# Electron density in Ga2O3 under an oxygen-scavenging W contact

A tungsten contact on gallium oxide is held at 1200 K. Tungsten takes oxygen from the gallium oxide, and each oxygen atom that leaves can free two electrons. **How does the electron density respond, in sign and size, when one condition is changed?** The changes treated here are a metal with a more stable oxide, a higher temperature, more oxygen in the furnace gas, added donors, and an alloyed contact.

For each change, the sign comes first, from reasoning. The number follows.

## The model

**Premises**

- Tungsten and its pure oxide, taken in the model as WO2, coexist at the contact and are in equilibrium with the gallium oxide.
- The gallium oxide persists as a phase, and no further compound forms.
- The dominant defects are dilute, doubly ionised oxygen vacancies. Electrons are non-degenerate, and holes and other charged defects are left out.
- The density $n$ refers to neutral gallium oxide, outside any space-charge region, at the stated temperature.

**Conventions.** The oxygen pressure $p$ is divided by the standard pressure, so it has no unit. $\Delta G$ is the standard free energy of formation of the contact oxide per mole of O atoms:

$$\tfrac12\,\mathrm{W}+\tfrac12\,\mathrm{O_2}\rightarrow\tfrac12\,\mathrm{WO_2},\qquad \Delta G=\Delta H-T\Delta S .$$

**Parameters.** All of the following are assumed, so the resulting densities belong to the model and are not measured properties of W or Ga2O3.

| Assumed quantity | Value |
|---|---|
| $\Delta H$, formation enthalpy of the contact oxide per mole of O | −290 kJ/mol |
| $\Delta S$, formation entropy of the contact oxide per mole of O | −90 J/(mol K) |
| $K$, vacancy equilibrium constant at 1200 K | 4 × 10⁴⁵ cm⁻⁹ |
| $H_V$, enthalpy of the vacancy reaction per mole of vacancies | 500 kJ/mol |

## The starting density

An oxygen atom on its lattice site leaves a vacancy, two electrons and half an oxygen molecule:

$$\mathrm{O_O}\rightleftharpoons V_\mathrm{O}^{2+}+2e^-+\tfrac12\,\mathrm{O_2},\qquad K=[V]\,n^2\,p^{1/2}.$$

Neutrality requires $n=2[V]$. Inserting $[V]=n/2$ gives

$$n^3=2K\,p^{-1/2}.$$

The contact supplies $p$. With pure metal and pure oxide at unit activity, equilibrium of the formation reaction reads $\Delta G=RT\ln p^{1/2}$, so

$$p^{1/2}=e^{\Delta G/RT}.$$

Together these give

$$\boxed{\,n_0=(2K)^{1/3}\exp\!\left(-\frac{\Delta G}{3RT}\right)}$$

The subscript 0 marks the contact before any change. Because $\Delta G$ is negative, the exponential is greater than one. The factor 3 comes from neutrality: vacancies and electrons rise together, so the product $[V]n^2$ grows as the cube of $n$.

At 1200 K the parameters give $\Delta G$ = −182 kJ/mol and $p$ = 1.43 × 10⁻¹⁶. The density is $n_0$ = 8.74 × 10¹⁷ cm⁻³.

## Change 1: a metal with a more stable oxide

**Reasoning.** A more negative $\Delta G$ lowers the oxygen pressure at the contact. More oxygen leaves the gallium oxide, so $n$ rises. Since $n\propto(p^{1/2})^{-1/3}$, the density rises by the cube root of the factor by which $p^{1/2}$ falls.

**Calculation.** Let $\Delta G$ change by $\delta$ = −40 kJ/mol at the same temperature, with the gallium oxide unchanged. Then

$$\frac{n}{n_0}=\exp\!\left(-\frac{\delta}{3RT}\right).$$

The quantity $p^{1/2}$ falls by a factor of 55.1, while $n$ rises by a factor of 3.81, to 3.33 × 10¹⁸ cm⁻³.

Setting the ratio to 2 shows what a doubling costs: $\Delta G$ must become more negative by $3RT\ln2$, which is 20.7 kJ per mole of O atoms.

## Change 2: a higher temperature

**Reasoning.** Two effects compete.

- Creating a vacancy and releasing oxygen gas absorbs heat, since $H_V>0$. Heating therefore raises $K$.
- Forming the contact oxide releases heat, since $\Delta H<0$. Heating therefore weakens the metal's hold on oxygen and raises $p$.

The sum of the two reactions decides the sign. In it the oxygen gas cancels:

$$\mathrm{O_O}+\tfrac12\,\mathrm{W}\rightleftharpoons V_\mathrm{O}^{2+}+2e^-+\tfrac12\,\mathrm{WO_2}.$$

Its enthalpy is $H_V+\Delta H$, here 210 kJ/mol. The sum is positive, so heating raises $n$. The rise is smaller than it would be at fixed oxygen pressure, where $H_V$ acts alone.

**Calculation.** Take $H_V$, $\Delta H$ and $\Delta S$ as constant between $T$ and the new temperature $T_1$ = 1300 K. The van 't Hoff relation gives

$$K(T_1)=K(T)\exp\!\left[\frac{H_V}{R}\left(\frac1T-\frac1{T_1}\right)\right].$$

In $\Delta G/RT=\Delta H/RT-\Delta S/R$, the entropy term does not depend on temperature. It cancels in the ratio of densities:

$$\frac{n(T_1)}{n(T)}=\exp\!\left[\frac{H_V+\Delta H}{3R}\left(\frac1T-\frac1{T_1}\right)\right].$$

| Contribution | Factor on $n$ |
|---|---|
| Change of $K$ alone | 3.61 |
| Change of $\Delta G/RT$ alone | 0.475 |
| Both together | 1.72 |

The density rises to 1.50 × 10¹⁸ cm⁻³. Holding $K$ fixed while changing $T$ in the boxed formula would give the second row, and with it the wrong sign.

## Change 3: more oxygen in the furnace gas

**Reasoning.** Suppose the gas is given an oxygen pressure $p_g$, while metal and oxide still coexist at the buried interface and remain in local equilibrium there. The interface pressure is fixed by $\Delta G$ and $T$. The gas pressure does not enter, so the response of $n$ is zero. The amount of metal does not enter either, as long as some remains.

The response changes when the metal has been used up. The metal–oxide pair then no longer fixes $p$. If the gallium oxide equilibrates with the gas instead, a pressure above the former interface value returns oxygen to the lattice, and $n$ falls.

**Calculation.** Take $p_g$ = 1 × 10⁻⁶, which is above the interface value found earlier. With both phases present, $n/n_0=1$. With the metal gone and the gas in control,

$$n_g=(2K)^{1/3}p_g^{-1/6}.$$

This gives $n_g$ = 2.00 × 10¹⁶ cm⁻³, or 0.0229 times the starting density. In this second regime, each further tenfold increase of $p_g$ multiplies $n$ by $10^{-1/6}$, which is 0.681.

## Change 4: added donors

**Reasoning.** Let the gallium oxide contain a density $N$ of fully ionised, singly charged donors. Their electrons raise $n$. They also push the vacancy reaction backwards, because $[V]n^2$ is fixed at given $T$ and $p$. Some vacancies fill, and their electrons disappear. The gain in $n$ must therefore be smaller than $N$.

**Calculation.** Neutrality now reads $n=2[V]+N$. Using $2Kp^{-1/2}=n_0^3$,

$$n^2(n-N)=n_0^3 .$$

Solving for $N$ and differentiating gives

$$N=n-\frac{n_0^3}{n^2},\qquad \frac{dn}{dN}=\frac{1}{1+2(n_0/n)^3}.$$

At $N=0$ the slope is $1/3$. It grows towards 1 as $n/n_0$ increases. For any positive $N$ this bounds the response:

$$\frac N3<n-n_0<N .$$

For $N$ = 1 × 10¹⁸ cm⁻³, the cubic equation gives $n$ = 1.36 × 10¹⁸ cm⁻³, a factor of 1.56. The gain is 0.487 of the added donor density. The vacancy density falls to 0.413 of its starting value.

The plot below shows $n$ and its two contributions, $2[V]$ from vacancies and $N$ from donors, as the donor density varies at 1200 K with $p$ held at the contact value of 1.43 × 10⁻¹⁶. At low $N$ the density stays near $n_0$, and at high $N$ it approaches $N$ while the vacancy contribution falls away. Where the two contributions cross, vacancies and donors supply equal numbers of electrons.

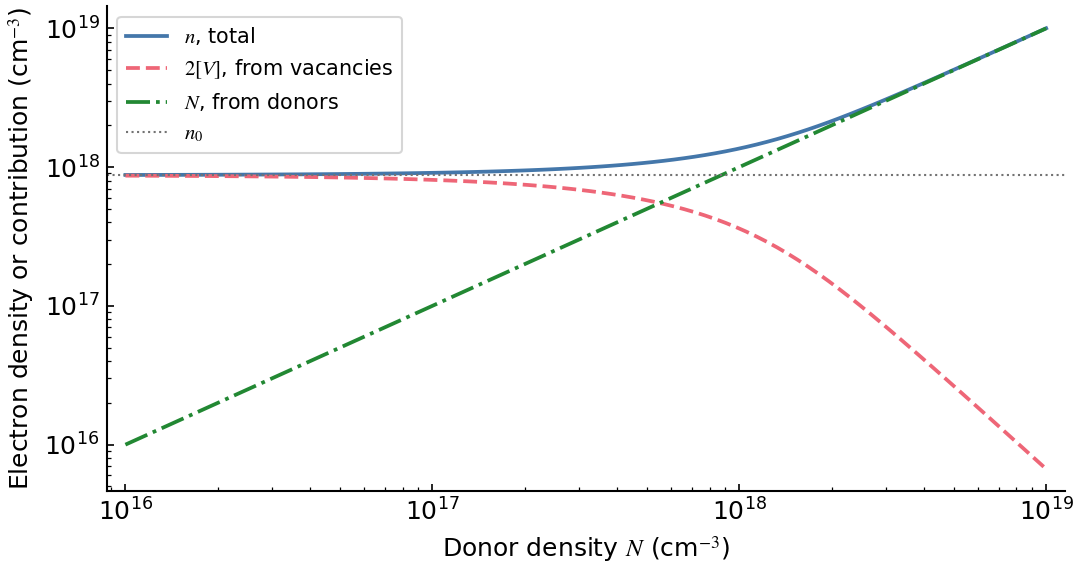

## Change 5: an alloyed contact

**Reasoning.** Dissolve the tungsten in a second metal that neither oxidises nor reacts with the gallium oxide in this model. The tungsten activity $a$ drops below one, while its oxide stays pure. Diluted tungsten binds oxygen less strongly, so $p$ rises and $n$ falls. One mole of O atoms needs half a mole of W, which gives $a$ the power $1/2$ in the equilibrium. Neutrality takes a third of that exponent, so the density follows the sixth root of $a$.

**Calculation.** The formation equilibrium becomes

$$\frac{1}{a^{1/2}p^{1/2}}=e^{-\Delta G/RT}
\quad\Rightarrow\quad p^{1/2}=a^{-1/2}e^{\Delta G/RT}.$$

Inserting this into $n^3=2Kp^{-1/2}$ yields

$$\frac{n}{n_0}=a^{1/6}.$$

For $a$ = 0.5, the density is multiplied by 0.891, giving 7.79 × 10¹⁷ cm⁻³.

The sixth root also tells how much dilution would cancel the temperature rise of Change 2. At $T_1$, the density returns to $n_0$ when $a^{1/6}$ is the inverse of the temperature factor. This requires $a$ = 0.0392.

## Summary of responses

Each row changes one condition from the same starting state.

| Change | Sign | Rule | $n/n_0$ |
|---|---|---|---|
| $\Delta G$ more negative by 40 kJ/mol | + | $e^{-\delta/3RT}$ | 3.81 |
| Temperature raised to 1300 K | + | set by $H_V+\Delta H$ | 1.72 |
| More O2 in the gas, W and WO2 both present | none | $p$ fixed by the pair | 1 |
| Gas in control after the metal is used up | − | $p_g^{-1/6}$ | 0.0229 |
| Donors added | + | $n^2(n-N)=n_0^3$ | 1.56 |
| Tungsten activity lowered to 0.5 | − | $a^{1/6}$ | 0.891 |

To predict another change, first ask whether it alters $K$, the oxygen pressure at the contact, or the neutrality condition. Without added donors, a change in $K$ or $p$ enters $n$ through the cube root of $2Kp^{-1/2}$. A change in the fixed charge requires the neutrality equation to be solved again.